# Laser threshold, gain clamping and optimum output coupling

## Premises and notation

A gain medium of length $l$ fills the space between a rear mirror at $z=0$ and a front mirror at $z=l$, whose intensity reflectances are $R_1$ and $R_2$. The following premises hold in all problems.

- One mode of frequency $\nu$, uniform over a cross-sectional area $A$, lies at the centre of a homogeneously broadened line. Its forward and backward intensities are $I_+$ and $I_-$.
- The two laser levels are nondegenerate, so absorption and stimulated emission have the same cross-section $\sigma$. The population densities $N_1$ (lower level) and $N_2$ (upper level) obey rate equations. The inversion is $\Delta N=N_2-N_1$, and the upper level has the lifetime $\tau$ in the absence of light.
- The atoms respond to the sum $I=I_++I_-$. The interference pattern of the two waves is left out of the model.
- The pump is uniform and constant. Spontaneous emission seeds the mode, and its contribution to the mode power is otherwise left out.
- Internal losses are described by an intensity loss coefficient $\alpha_i>0$ that is independent of $I$.

The two waves then obey

$$\frac{dI_\pm}{dz}=\pm(\sigma\,\Delta N-\alpha_i)\,I_\pm , \tag{1}$$

and the net number of stimulated emissions per unit volume and time is $\sigma I\,\Delta N/h\nu$.

## Problem 1. The threshold inversion

Find the inversion at which the light reproduces its intensity after one round trip.

**Solution.** Let $\overline{\Delta N}$ be the inversion averaged over the length. By Eq. (1), one pass in either direction multiplies the intensity by $\exp[(\sigma\overline{\Delta N}-\alpha_i)l]$. A round trip consists of two passes and one reflection at each mirror, so its factor is

$$M=R_1R_2\exp\left[2(\sigma\overline{\Delta N}-\alpha_i)\,l\right].$$

A weak seed grows for $M>1$ and dies out for $M<1$. Setting $M=1$ and taking the logarithm gives the threshold inversion

$$\boxed{\Delta N_{\rm th}=\frac1\sigma\left[\alpha_i+\frac{1}{2l}\ln\frac{1}{R_1R_2}\right]} \tag{2}$$

Define the internal round-trip loss $L_i$ and the total round-trip loss $\delta$ by

$$L_i=2\alpha_i l,\qquad \delta=L_i+\ln\frac{1}{R_1R_2}.$$

Equation (2) then reads $2\sigma l\,\Delta N_{\rm th}=\delta$: the round-trip gain equals the round-trip loss. The derivation made no use of the pump or of the intensity, so any steady oscillation has $\overline{\Delta N}=\Delta N_{\rm th}$.

## Problem 2. Four-level pumping

The pump feeds the upper level at a fixed rate $R_p$ per unit volume, and the lower level empties instantly, so that $N_1=0$. Find the steady inversion at intensity $I$ and the threshold pump rate.

**Solution.** Here $\Delta N=N_2$, and the rate equation is

$$\frac{d\,\Delta N}{dt}=R_p-\frac{\Delta N}{\tau}-\frac{\sigma I}{h\nu}\,\Delta N .$$

Setting the derivative to zero gives

$$\Delta N=\frac{\Delta N_0}{1+I/I_s}, \tag{3}$$

with

$$\Delta N_0=R_p\tau,\qquad I_s=\frac{h\nu}{\sigma\tau}. \tag{4}$$

The quantity $\Delta N_0$ is the small-signal inversion, which the pump maintains without light. The saturation intensity $I_s$ is the intensity that halves it. At threshold the intensity is still zero, so the condition is $\Delta N_0=\Delta N_{\rm th}$, or

$$\boxed{R_{p,\rm th}=\frac{\Delta N_{\rm th}}{\tau}} \tag{5}$$

## Problem 3. Three-level pumping

Now the lower laser level is the ground state. Each ground-state atom is pumped at the rate $W$ into a band that relaxes instantly to the upper laser level. The upper level decays to the ground state, and $N_1+N_2=N$ is fixed.

(a) Show that Eq. (3) still holds, and find $\Delta N_0$ and $I_s$.

(b) Find the threshold value of $W$.

(c) Compare the number of pump events at threshold with that of a four-level medium with the same $\tau$ and $\Delta N_{\rm th}$.

**Solution.** (a) The upper level obeys

$$\frac{dN_2}{dt}=WN_1-\frac{N_2}{\tau}-\frac{\sigma I}{h\nu}\,\Delta N . \tag{6}$$

Insert $N_1=(N-\Delta N)/2$ and $N_2=(N+\Delta N)/2$. Each transition changes the inversion by two, and

$$\frac{d\,\Delta N}{dt}=W(N-\Delta N)-\frac{N+\Delta N}{\tau}-\frac{2\sigma I}{h\nu}\,\Delta N .$$

In the steady state, multiplication by $\tau$ gives

$$N(W\tau-1)=\Delta N\left(1+W\tau+\frac{2\sigma\tau I}{h\nu}\right).$$

This is Eq. (3) with

$$\Delta N_0=N\,\frac{W\tau-1}{W\tau+1},\qquad I_s=\frac{h\nu\,(1+W\tau)}{2\sigma\tau}. \tag{7}$$

The transition absorbs for $W\tau<1$ and amplifies for $W\tau>1$. In contrast to Eq. (4), the saturation intensity depends on the pump rate.

(b) The condition $\Delta N_0=\Delta N_{\rm th}$ becomes $W\tau(N-\Delta N_{\rm th})=N+\Delta N_{\rm th}$, so

$$\boxed{W_{\rm th}\tau=\frac{N+\Delta N_{\rm th}}{N-\Delta N_{\rm th}}} \tag{8}$$

A positive, finite solution requires $\Delta N_{\rm th}<N$, that is, $\delta<2\sigma Nl$. The loss has to be smaller than the gain of the fully inverted medium.

(c) At threshold, Eq. (6) gives $W_{\rm th}N_1=N_2/\tau=(N+\Delta N_{\rm th})/2\tau$ pump events per unit volume and time. Division by Eq. (5) yields

$$\frac{W_{\rm th}N_1}{R_{p,\rm th}}=\frac{N+\Delta N_{\rm th}}{2\,\Delta N_{\rm th}} . \tag{9}$$

As the cavity loss tends to zero, the four-level threshold tends to zero. The three-level threshold tends to $N/2\tau$, the rate needed to hold half of the atoms in the upper level.

## Problem 4. Gain clamping

Assume that $I$ and $\Delta N$ are independent of $z$ and change little during the round-trip time $t_r$. Define the round-trip small-signal gain $G_0=2\sigma l\,\Delta N_0$, taken as positive, and the ratio $r=G_0/\delta$.

(a) Find the steady states and their stability for both pumping schemes.

(b) Find the power delivered to the mode by stimulated emission as a function of the pump rate.

**Solution.** (a) With Eqs. (4) and (7), both equations for the inversion take the form

$$\tau_e\frac{d\,\Delta N}{dt}=\Delta N_0-\Delta N\left(1+\frac{I}{I_s}\right),$$

where $\tau_e=\tau$ for four levels and $\tau_e=\tau/(1+W\tau)$ for three. By Problem 1, $\ln I$ increases by $2\sigma l\,\Delta N-\delta$ in each round trip. With $n=\Delta N/\Delta N_{\rm th}$, $s=I/I_s$ and the cavity lifetime $\tau_c=t_r/\delta$, the two equations are

$$\frac{dn}{dt}=\frac{r-n(1+s)}{\tau_e},\qquad \frac{ds}{dt}=\frac{(n-1)\,s}{\tau_c}.$$

The second derivative $ds/dt$ of this pair vanishes for $s=0$ or for $n=1$. There are therefore two steady states: the dark state $(n,s)=(r,0)$ and the lasing state $(n,s)=(1,r-1)$. The latter has a positive intensity for $r>1$.

Small deviations from a steady state evolve with the Jacobian matrix

$$J=\begin{pmatrix}-(1+s)/\tau_e & -n/\tau_e\\ s/\tau_c & (n-1)/\tau_c\end{pmatrix}.$$

In the dark state $J$ is triangular, with eigenvalues $-1/\tau_e$ and $(r-1)/\tau_c$. This state is stable for $r<1$ and unstable for $r>1$.

In the lasing state the trace is $-r/\tau_e$ and the determinant is $(r-1)/(\tau_e\tau_c)$. For $r>1$ the trace is negative and the determinant positive, so both eigenvalues have negative real parts. The stable state above threshold is thus

$$\boxed{\Delta N=\Delta N_{\rm th},\qquad I=I_s\left(\frac{G_0}{\delta}-1\right)} \tag{10}$$

This is gain clamping. Stronger pumping raises the intensity until saturation has brought the inversion back to its threshold value.

(b) The stimulated power in the volume $Al$ is $P_{\rm st}=Al\sigma I\,\Delta N_{\rm th}$. By Eq. (10), $I\,\Delta N_{\rm th}=I_s(\Delta N_0-\Delta N_{\rm th})$. Inserting Eqs. (4) and (5) gives, for four levels,

$$P_{\rm st}=h\nu Al\,(R_p-R_{p,\rm th}).$$

Inserting Eqs. (7) and (8) gives, for three levels,

$$P_{\rm st}=h\nu Al\,\frac{N-\Delta N_{\rm th}}{2}\,(W-W_{\rm th}).$$

The factor $(N-\Delta N_{\rm th})/2$ is the clamped ground-state density. In both schemes the decay rate $N_2/\tau$ stays at its threshold value, and each pump event beyond the threshold rate adds one photon to the mode.

## Problem 5. Optimum output coupling

Let $R_1=1$, and let the front mirror be lossless with transmittance $T$, so that $R_2=1-T$. Assume $L_i<G_0\ll1$ and hold the pump rate fixed.

(a) Find the output power to lowest order in the small quantities.

(b) Maximise it with respect to $T$.

(c) Compare the maximum with the largest stimulated power that the medium can supply at this pump rate.

**Solution.** (a) Oscillation requires $\delta<G_0$, which implies $T<G_0-L_i\ll1$. To lowest order, $\ln[1/(1-T)]=T$ and $\delta=L_i+T$. The two waves are equal to this order, so each carries $I/2$. The mirror transmits the fraction $T$ of the forward wave, and Eq. (10) gives the output power

$$P_0(T)=\frac{I_sA}{2}\,T\left(\frac{G_0}{L_i+T}-1\right). \tag{11}$$

It vanishes at $T=0$, where no light leaves, and at $T=G_0-L_i$, where the laser is at threshold.

(b) By Eqs. (4) and (7), $G_0$ and $I_s$ do not depend on $T$ at a fixed pump rate. Hence

$$\frac{dP_0}{dT}=\frac{I_sA}{2}\left[\frac{G_0L_i}{(L_i+T)^2}-1\right].$$

This derivative decreases monotonically with $T$ and passes through zero at $L_i+T=\sqrt{G_0L_i}$. The maximum therefore lies at

$$\boxed{T_{\rm opt}=\sqrt{G_0L_i}-L_i} \tag{12}$$

To evaluate it, write $T_{\rm opt}=\sqrt{L_i}\,(\sqrt{G_0}-\sqrt{L_i})$. The bracket in Eq. (11) equals $(\sqrt{G_0}-\sqrt{L_i})/\sqrt{L_i}$ at this point, and the product gives

$$\boxed{P_{\max}=\frac{I_sA}{2}\left(\sqrt{G_0}-\sqrt{L_i}\right)^2} \tag{13}$$

Equations (12) and (13) hold for both pumping schemes, each with its own $G_0$ and $I_s$.

(c) By Eq. (3), the stimulated power $Al\sigma I\,\Delta N$ rises with $I$ towards the limit

$$P_{\rm av}=Al\sigma I_s\,\Delta N_0=\tfrac12 I_sAG_0 .$$

In terms of this available power, Eq. (11) reads

$$P_0=P_{\rm av}\left(1-\frac{\delta}{G_0}\right)\frac{T}{\delta}.$$

The first bracket is the fraction of $P_{\rm av}$ that enters the mode, and it falls with $T$. The factor $T/\delta$ is the fraction of the mode's loss that is useful output, and it rises with $T$. At the optimum both equal $1-\sqrt{L_i/G_0}$, so the extraction efficiency is

$$\eta=\frac{P_{\max}}{P_{\rm av}}=\left(1-\sqrt{L_i/G_0}\right)^2. \tag{14}$$

## Problem 6. Bounds on the output power

Keep $R_1=1$ and $R_2=1-T$, but drop the assumptions of a uniform intensity and of small gain and loss. Put $\theta=\ln[1/(1-T)]$. Derive upper and lower bounds on the steady output power $P$ above threshold, and recover Eq. (11) from them.

**Solution.** By Eq. (1), the product $I_+I_-$ is independent of $z$. We can therefore write $I_\pm=CI_s\,e^{\pm u(z)}$ with a constant $C>0$. The mirrors impose $u(0)=0$ and $e^{-2u(l)}=1-T$, that is, $u(l)=\theta/2$.

Equation (3) holds at each point, with $I=2CI_s\cosh u$. Equation (1) becomes

$$2l\,\frac{du}{dz}=\frac{G_0}{1+2C\cosh u}-L_i . \tag{15}$$

A solution of an autonomous first-order equation with a smooth right side is monotonic, so $0\le u\le\theta/2$ along the medium. Integration over the length gives

$$\frac1l\int_0^l\frac{dz}{1+2C\cosh u}=\frac{L_i+\theta}{G_0}=\frac1r .$$

The mean of the integrand lies between its values at the two mirrors. Therefore

$$1+2C\le r\le1+2C\cosh(\theta/2),$$

which confines $2C$ between $(r-1)/\cosh(\theta/2)$ and $r-1$. The output power is the difference between the incident and reflected powers at the front mirror:

$$P=A\,[I_+(l)-I_-(l)]=2CI_sA\sinh(\theta/2).$$

The function in Eq. (11), evaluated at $\theta$, is $P_0(\theta)=\tfrac12I_sA\,\theta\,(r-1)$. The bounds are thus

$$P_0(\theta)\,\frac{\tanh(\theta/2)}{\theta/2}\le P\le P_0(\theta)\,\frac{\sinh(\theta/2)}{\theta/2}. \tag{16}$$

The two factors expand as $1-\theta^2/12+\dots$ and $1+\theta^2/24+\dots$. The output therefore equals $P_0(\theta)$ up to a relative correction of second order in $\theta$. Replacing $\theta=T+T^2/2+\dots$ by its first term gives Eq. (11).

## Problem 7. Threshold of a ruby model

Ruby, Cr:Al₂O₃, is to oscillate at $\lambda=$ 694 nm with $\tau=$ 3 ms. Model it as the three-level medium of Problem 3. The compiled lattice constants of corundum Al₂O₃ are $a_{\rm hex}=$ 4.7589 Å and $c_{\rm hex}=$ 12.991 Å (Lallet 2009). The following parameters are assumed, so the results here and in Problem 8 are those of the model.

| Assumed parameter | Value |
|---|---|
| Cation sites per hexagonal cell | 12 |
| Fraction $x$ of these sites holding Cr | 0.03 % |
| Cross-section $\sigma$ | 2 × 10⁻²⁰ cm² |
| Loss coefficient $\alpha_i$ | 0.002 cm⁻¹ |
| Length $l$ | 5 cm |
| Mode area $A$ | 1 mm² |

For $R_1=1$ and $T=$ 0.05, find the threshold inversion and the threshold pump rate. Compare the latter with the four-level case.

**Solution.** The hexagonal cell has the volume $V_c=(\sqrt3/2)\,a_{\rm hex}^2c_{\rm hex}=$ 255 Å³. Multiplying the number of sites per cell by $x/V_c$ gives the chromium density $N=$ 1.41 × 10¹⁹ cm⁻³.

The internal round-trip loss is $L_i=2\alpha_il=$ 0.0200, and the total loss is $\delta=L_i+\ln[1/(1-T)]=$ 0.0713. The fully inverted medium would have the round-trip gain $2\sigma Nl=$ 2.83. This exceeds $\delta$, so the threshold can be reached.

Equation (2) gives $\Delta N_{\rm th}=$ 3.56 × 10¹⁷ cm⁻³, which is 2.52 % of $N$. Equation (8) then gives $W_{\rm th}\tau=$ 1.052, or $W_{\rm th}=$ 351 s⁻¹.

At threshold the pump has to supply $W_{\rm th}N_1=$ 2.41 × 10²¹ events per cm³ and second. A four-level medium with the same $\sigma$, $\tau$ and cavity would need 1.19 × 10²⁰ events per cm³ and second, by Eq. (5). The ratio is 20.3, in agreement with Eq. (9).

## Problem 8. Optimum output of the ruby model

The medium of Problem 7 is pumped at $W\tau=$ 1.1, and the front mirror may now be chosen freely.

(a) Find the optimum transmittance and the maximum output power.

(b) Find the clamped inversion at the optimum and draw up the power balance, counting each pump event with the energy $h\nu$.

(c) Test the small-gain result against the bounds of Problem 6.

**Solution.** (a) The photon energy is $h\nu=hc/\lambda=$ 1.79 eV. Equation (7) gives $\Delta N_0=$ 6.73 × 10¹⁷ cm⁻³ and $I_s=$ 5.01 kW/cm². The round-trip small-signal gain is $G_0=$ 0.135, which exceeds $L_i$, and the power scale is $I_sA/2=$ 25.0 W.

Equations (12) and (13) give

$T_{\rm opt}=$ **3.19 %** and $P_{\max}=$ **1.27 W**.

The available power is $P_{\rm av}=$ 3.37 W, and Eq. (14) gives the extraction efficiency $\eta=$ 37.8 %.

(b) At the optimum, $\delta=\sqrt{G_0L_i}=$ 0.0519. The small-signal inversion exceeds the threshold value by the factor $r=\sqrt{G_0/L_i}=$ 2.59. By Eq. (10), the intensity in the medium settles at $I=$ 7.98 kW/cm², and the inversion is clamped at $\delta/(2\sigma l)=$ 2.59 × 10¹⁷ cm⁻³.

Multiply the steady form of Eq. (6) by $h\nu Al$. The stimulated term becomes $Al\sigma I\,\Delta N_{\rm th}=\tfrac12AI\,(L_i+T)$, so

$$h\nu Al\,WN_1=h\nu Al\,\frac{N_2}{\tau}+\tfrac12AIL_i+\tfrac12AIT .$$

| Term | Power (W) |
|---|---|
| Pump, $h\nu Al\,WN_1$ | 36.39 |
| Decay of the upper level, $h\nu Al\,N_2/\tau$ | 34.32 |
| Internal loss, $AIL_i/2$ | 0.80 |
| Output, $AIT/2$ | 1.27 |

The output is 3.50 % of the pump term. The largest share, 94.3 %, replaces the decay of the upper level, which holds more than half of the ions.

(c) The table compares Eq. (11) with the two bounds of Eq. (16) for four front mirrors.

| $T$ | $P_0(T)$ (W) | Lower bound (W) | Upper bound (W) |
|---|---|---|---|
| 0.01 | 0.8729 | 0.8754 | 0.8754 |
| 0.0319 | 1.2725 | 1.2723 | 1.2724 |
| 0.05 | 1.1550 | 1.1398 | 1.1402 |
| 0.08 | 0.6925 | 0.6295 | 0.6301 |

In the last row, Eq. (11) exceeds the upper bound by 9.9 %. There $P_0$ falls with increasing argument, so replacing $\theta$ by the smaller $T$ raises the result. At the optimum the derivative of $P_0$ vanishes, and the same replacement has no first-order effect. Both bounds then agree with Eq. (13) to better than one part in a thousand.

The output power of the ruby model is plotted against $T$ at $W\tau=$ 1.1, with $G_0=$ 0.135 and $L_i=$ 0.0200 held fixed. The two bounds of Eq. (16) coincide on this scale, and Eq. (11) follows them closely through the maximum at $T_{\rm opt}$. At larger $T$ it lies above them and reaches zero at $T=G_0-L_i=$ 0.115, whereas the bounds vanish at the true threshold, $T=$ 0.108.

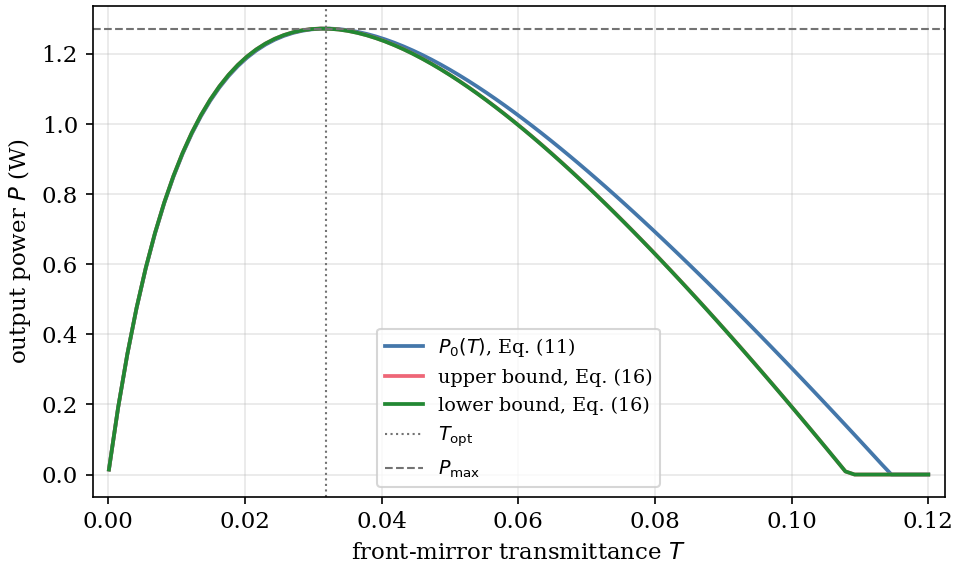

Numerical integration of Eq. (15) at $T_{\rm opt}$, with $C$ fixed by $u(l)=\theta/2$, gives an output of 1.2724 W. This lies between the bounds and confirms the value $P_{\max}=$ 1.27 W for the ruby model with a front mirror that transmits 3.19 %.